# Two springs in series: C₄₄ and internal strain in the Keating model

Dear colleague,

In the Keating model of a zinc-blende semiconductor, a transverse wave along a cube axis is the wave of a linear chain with two atoms and two springs per cell. One spring is bond stretching, $\alpha$, and the other is bond bending, $\beta$. The long-wavelength limit of this chain gives the shear constant $C_{44}$ and the Kleinman parameter $\zeta$. Together with $C_{11}$ and $C_{12}$ it leads to two relations that you can apply to three sound speeds:

$$\zeta=\frac{\alpha-\beta}{\alpha+\beta}=\frac{2C_{12}}{C_{11}+C_{12}},\qquad 2C_{44}(C_{11}+C_{12})=(C_{11}-C_{12})(C_{11}+3C_{12}).$$

I derive both below, put numbers to them, and then add a charge term that breaks the second one.

## Energy and conventions

Let $a$ be the cubic lattice constant and $\ell=a/4$. Each atom of sublattice A has four B neighbours at $\mathbf r_i^0=\ell\,\mathbf n_i$, with

$$\mathbf n_1=(1,1,1),\quad \mathbf n_2=(1,-1,-1),\quad \mathbf n_3=(-1,1,-1),\quad \mathbf n_4=(-1,-1,1).$$

Each B atom has its A neighbours at $-\ell\,\mathbf n_i$. The primitive cell holds one atom of each kind and has the volume $\Omega=16\ell^3$.

Let $\Delta_{ij}$ be the change of the scalar product $\mathbf r_i\cdot\mathbf r_j$ of two bonds that leave the same atom. The energy per cell is

$$W=\frac{1}{8\ell^2}\Big[\alpha\sum_{i}\Delta_{ii}^2+\beta\sum_{\text{centres A, B}}\;\sum_{i<j}\Delta_{ij}^2\Big].$$

Each bond is counted once in the first sum, and the six bond pairs at each of the two atoms are counted in the second. Both constants are positive and are forces per length. All $\Delta_{ij}$ vanish in the reference crystal, so it is free of stress, and to second order in the displacements $W$ needs $\Delta_{ij}$ to first order.

For strain I use $\gamma_{yz}=2\varepsilon_{yz}$, so that a shear $\gamma_{yz}$ costs the energy density $\tfrac12C_{44}\gamma_{yz}^2$. In such a shear the B sublattice may shift against A by an amount $u_x$ beyond the homogeneous deformation. The Kleinman parameter is defined by

$$u_x=-\zeta\,\ell\,\gamma_{yz},$$

and likewise for cyclic exchange of the axes.

## The crystal wave becomes a chain

Take a wave vector $k$ along $x$ and displacements along $\mathbf e=(0,1,1)/\sqrt2$. The mirror $y\leftrightarrow z$ leaves $\mathbf e$ unchanged, and the mirror $(y,z)\to(-z,-y)$ reverses it. No other polarisation perpendicular or parallel to $x$ has this pair of signs, so this one decouples from the rest.

Let A atoms move as $w_A e^{ikx}$ and B atoms as $w_B e^{ikx}$, and set $\theta=k\ell$. Seen from an A atom, neighbours 1 and 2 move relative to it by $d_+$, and neighbours 3 and 4 by $d_-$:

$$d_\pm=w_Be^{\pm i\theta}-w_A .$$

The projections of the bonds on the polarisation are $\mathbf n_1\cdot\mathbf e=\sqrt2$, $\mathbf n_2\cdot\mathbf e=-\sqrt2$ and $\mathbf n_3\cdot\mathbf e=\mathbf n_4\cdot\mathbf e=0$. From $\Delta_{ij}=\ell(\mathbf n_i\cdot\mathbf e\,d_j+\mathbf n_j\cdot\mathbf e\,d_i)$ follows:

- **Bond lengths.** $|\Delta_{11}|^2=|\Delta_{22}|^2=8\ell^2|d_+|^2$, while bonds 3 and 4 keep their lengths. The sum is $16\ell^2|d_+|^2$.
- **Angles at A.** The pairs (1,2) and (3,4) give zero. The four mixed pairs give $2\ell^2|d_-|^2$ each, in total $8\ell^2|d_-|^2$.
- **Angles at B.** The relative displacements have the same moduli as at A, so the total is again $8\ell^2|d_-|^2$.

The energy per cell is therefore

$$W=\tfrac12(4\alpha)\,\big|w_Be^{i\theta}-w_A\big|^2+\tfrac12(4\beta)\,\big|w_Be^{-i\theta}-w_A\big|^2 .$$

For real displacements, the average over the cells halves potential and kinetic energy alike, and the factor cancels from the equations of motion.

This is a chain of atoms A and B at spacing $\ell$, joined alternately by springs $4\alpha$ and $4\beta$. No approximation in $k$ was made. The other transverse polarisation, $(0,1,-1)/\sqrt2$, exchanges the places of the two springs and has the same frequencies.

## Sound speed and Kleinman parameter

With the masses $m_A$ and $m_B$, the equations of motion are

$$m_A\omega^2w_A=4\alpha(w_A-w_Be^{i\theta})+4\beta(w_A-w_Be^{-i\theta}),$$
$$m_B\omega^2w_B=4\alpha(w_B-w_Ae^{-i\theta})+4\beta(w_B-w_Ae^{i\theta}).$$

Their determinant vanishes when

$$m_Am_B\,\omega^4-4(m_A+m_B)(\alpha+\beta)\,\omega^2+64\,\alpha\beta\sin^2\theta=0 .$$

Let $M=m_A+m_B$ and $\mu=m_Am_B/M$. The lower root is the acoustic branch:

$$\omega^2=\frac{2(\alpha+\beta)}{\mu}\left[1-\sqrt{1-\frac{16\mu\,\alpha\beta}{M(\alpha+\beta)^2}\sin^2\theta}\,\right].$$

For $\theta\to0$ it becomes

$$\omega^2\to\frac{16\,\alpha\beta}{M(\alpha+\beta)}\,\ell^2k^2 .$$

Elasticity requires $\rho\,\omega^2/k^2=C_{44}$ for a transverse wave along a cube axis, with the density $\rho=M/(16\ell^3)$. Hence

$$C_{44}=\frac{\alpha\beta}{\ell(\alpha+\beta)} .$$

The masses have dropped out, and what remains is the stiffness of two springs in series.

The internal shift follows from the same limit. Let $u=w_B-w_A$, and let $\gamma=ikw$ be the local shear of a wave of amplitude $w$. To first order in $\theta$ the two springs are stretched by $u+\ell\gamma$ and $u-\ell\gamma$. The inertial forces are of order $\theta^2$, so at first order the spring forces on an atom balance:

$$\alpha(u+\ell\gamma)+\beta(u-\ell\gamma)=0\quad\Rightarrow\quad u=-\frac{\alpha-\beta}{\alpha+\beta}\,\ell\gamma .$$

In crystal axes this wave has $\gamma_{xy}=\gamma_{xz}=\gamma/\sqrt2$. By the definition of $\zeta$, these two shears shift the sublattices along $z$ and $y$ by $-\zeta\ell\gamma/\sqrt2$ each, which is a shift $-\zeta\ell\gamma$ along $\mathbf e$. So $\zeta=(\alpha-\beta)/(\alpha+\beta)$.

Two limits show what the parameter measures. For $\beta\to0$ the stretching spring keeps its length, $\zeta\to1$ and $C_{44}\to0$. For $\alpha=\beta$ the forces balance without a shift, and $\zeta=0$.

## Comparison with the homogeneously strained crystal

The chain was obtained for one direction of propagation. The general elastic statement concerns a uniform strain of the three-dimensional cell, for which

$$\Delta_{ij}=2\ell^2\,\mathbf n_i\cdot\varepsilon\,\mathbf n_j+\ell\,\mathbf u\cdot(\mathbf n_i+\mathbf n_j).$$

**Shear.** For $\gamma_{yz}=\gamma$ and a shift $u$ along $x$, the four bond lengths give $|\Delta_{ii}|=2\ell|u+\ell\gamma|$. At each atom the pairs (1,2) and (3,4) give $|\Delta_{ij}|=2\ell|u-\ell\gamma|$, and the other pairs give zero. Thus

$$W=2\alpha(u+\ell\gamma)^2+2\beta(u-\ell\gamma)^2 .$$

These are the two springs of the chain again, now reached without a wave. Minimising over $u$ and dividing by $\Omega$ returns the same $\zeta$ and the same $C_{44}$.

**Normal strains.** For strains $e_1,e_2,e_3$ along the cube axes, the tetrahedral symmetry forbids a shift. Every bond has $\Delta_{ii}=2\ell^2(e_1+e_2+e_3)$. At each atom, two bond pairs have $|\Delta_{ij}|=2\ell^2|e_1-e_2-e_3|$, and two pairs belong to each cyclic exchange of this expression. The sum over bonds and angles is

$$W=2\ell^2\Big[(\alpha+3\beta)\sum_i e_i^2+2(\alpha-\beta)(e_1e_2+e_2e_3+e_3e_1)\Big].$$

Comparison of $W/\Omega$ with $\tfrac12C_{11}\sum_i e_i^2+C_{12}(e_1e_2+e_2e_3+e_3e_1)$ gives

$$C_{11}=\frac{\alpha+3\beta}{4\ell},\qquad C_{12}=\frac{\alpha-\beta}{4\ell}.$$

**Elimination.** Two combinations isolate the force constants:

$$\alpha=\ell\,(C_{11}+3C_{12}),\qquad \beta=\ell\,(C_{11}-C_{12}).$$

Inserting them into $\zeta$ and $C_{44}$ yields the two relations at the head of this letter. A third form shows the role of the internal shift:

$$C_{44}=\tfrac12(C_{11}+C_{12})\,(1-\zeta^2).$$

The prefactor $\tfrac12(C_{11}+C_{12})=(\alpha+\beta)/(4\ell)$ is the shear constant with $u$ held at zero, and the factor $1-\zeta^2$ is the softening by relaxation.

The two kinds of atom may have different bending constants $\beta_A$ and $\beta_B$. Their angle sums are equal in every case above, so the results hold with $\beta=(\beta_A+\beta_B)/2$.

## Numbers for a model compound semiconductor

I take a model zinc-blende crystal with assumed parameters: $a=$ 0.56 nm, $\alpha=$ 40 N/m, $\beta=$ 10 N/m, $m_A=$ 70 amu and $m_B=$ 75 amu. The formulas give:

| Quantity | Value |
|---|---|
| $C_{11}$ | 125 GPa |
| $C_{12}$ | 53.6 GPa |
| $C_{44}$ with $u=0$ | 89.3 GPa |
| $C_{44}$ relaxed | 57.1 GPa |
| $\zeta$ | 0.600 |
| Transverse sound speed along $x$ | 3230 m/s |

Both sides of the elastic identity equal 2.041 × 10⁴ GPa².

$C_{44}$ is plotted against the bending constant $\beta$, with $u=0$ and relaxed, for fixed $\alpha=$ 40 N/m and $a=$ 0.56 nm. The two curves touch at $\beta=\alpha$, where no internal shift occurs. Towards $\beta=0$ the relaxed constant falls to zero, while the one with $u=0$ stays finite.

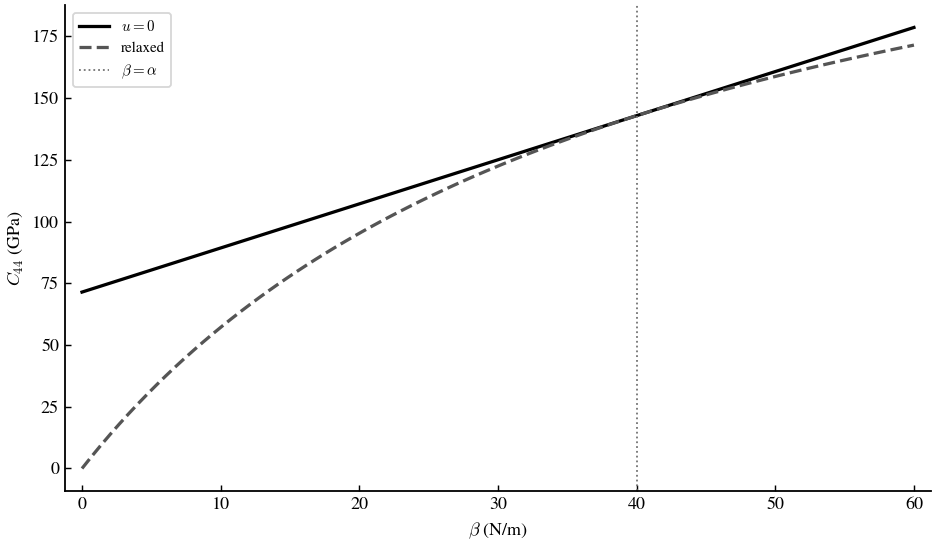

The chain also tells how small $k$ must be before a frequency yields the elastic constant. The zone boundary along $x$ lies at $\theta=\pi/2$. The last column compares the apparent constant $\rho\,\omega^2/k^2$ with $C_{44}$:

| $\theta=ka/4$ | $\omega/2\pi$ (THz) | $\rho\,\omega^2/(k^2C_{44})$ |
|---|---|---|
| $\pi/20$ | 0.575 | 0.9957 |
| $\pi/4$ | 2.72 | 0.8884 |
| $\pi/2$ | 4.10 | 0.5064 |

At these three points the ratio rises towards 1 as $\theta$ falls. If you inserted the apparent constant at $\theta=\pi/4$ into the identity, the left side would be too small by the factor 0.888, although the model obeys the identity. The test needs the long-wavelength limit.

## A charge term that breaks the identity

Now give the B atoms a charge $q$ and the A atoms $-q$. I keep one part of the resulting energy, the term quadratic in the sublattice shift $u$. The Coulomb terms that contain strain are set to zero, which is a premise of this model. The macroscopic electric field is zero. The long transverse wave above meets this condition, since its polarisation is perpendicular to $k$.

In zero macroscopic field, the A lattice acts on a B atom like point charges $-q$ in a uniform background of density $+q/\Omega$. Around a B site the potential $\phi$ has no gradient, and its second derivatives are isotropic by tetrahedral symmetry. Poisson's equation $\nabla^2\phi=-q/(\varepsilon_0\Omega)$ then fixes $\phi=\phi_0-q\,u^2/(6\varepsilon_0\Omega)$ to second order. The energy per cell changes by

$$W_q=-\tfrac12\kappa u^2,\qquad \kappa=\frac{q^2}{3\varepsilon_0\Omega}.$$

Minimising $2\alpha(u+\ell\gamma)^2+2\beta(u-\ell\gamma)^2-\tfrac12\kappa u^2$ over $u$ gives

$$\zeta_q=\frac{\alpha-\beta}{\alpha+\beta-\kappa/4},\qquad C_{44}^{(q)}=\frac{\alpha+\beta}{4\ell}\,(1-\zeta\,\zeta_q).$$

Here $\zeta$ is still the value without charge. The normal strains produce no shift, so $C_{11}$ and $C_{12}$ are unchanged. The shear constant stays positive for $\kappa<16\alpha\beta/(\alpha+\beta)$.

Define the ratio of the two sides of the identity:

$$Q=\frac{2C_{44}(C_{11}+C_{12})}{(C_{11}-C_{12})(C_{11}+3C_{12})}.$$

The Keating model has $Q=1$. With the charge term,

$$Q=\frac{1-\zeta\,\zeta_q}{1-\zeta^2}.$$

For $\alpha\neq\beta$ and $\kappa>0$ within the stability range, $\zeta_q$ has the sign of $\zeta$ and a larger modulus, so $Q<1$. The charge weakens the restoring force of the shift, the shift grows, and the crystal shears more easily. For the model crystal and three assumed charges:

| $q/e$ | $\kappa$ (N/m) | $\zeta_q$ | $Q$ |
|---|---|---|---|
| 0.5 | 5.50 | 0.617 | 0.984 |
| 1 | 22.0 | 0.674 | 0.930 |
| 1.5 | 49.5 | 0.797 | 0.815 |

## From three elastic constants to a verdict

Suppose your sound speeds gave the made-up readings $C_{11}=$ 120 GPa, $C_{12}=$ 50 GPa and $C_{44}=$ 50 GPa for a crystal with the same assumed lattice constant.

1. **Force constants.** From $C_{11}$ and $C_{12}$ follow $\alpha=$ 37.8 N/m and $\beta=$ 9.80 N/m.
2. **Prediction.** The identity asks for $C_{44}=$ 55.6 GPa, and the Kleinman parameter without charge is $\zeta=$ 0.588.
3. **Test.** The readings give $Q=$ 0.899. No choice of $\alpha$ and $\beta$ in the Keating model reproduces all three.
4. **Charge term.** Solving the formula for $C_{44}^{(q)}$ gives $\zeta_q=$ 0.700. Then $\kappa=4(\alpha+\beta)(1-\zeta/\zeta_q)=$ 30.4 N/m, which corresponds to $q=$ 1.18 $e$.

Step 4 uses up the third reading: it has three parameters for three constants and leaves nothing to check. A measured internal shift supplies the check. For these readings, the Keating value computed from $C_{11}$ and $C_{12}$ is 0.588, and the charged model demands 0.700.

A value $Q>1$ would exclude this charge term for every real $q$, because $\kappa$ cannot be negative. A value $Q=1$, with $C_{11}>C_{12}$ and $C_{11}+3C_{12}>0$, means that positive $\alpha$ and $\beta$ exist which reproduce all three elastic constants.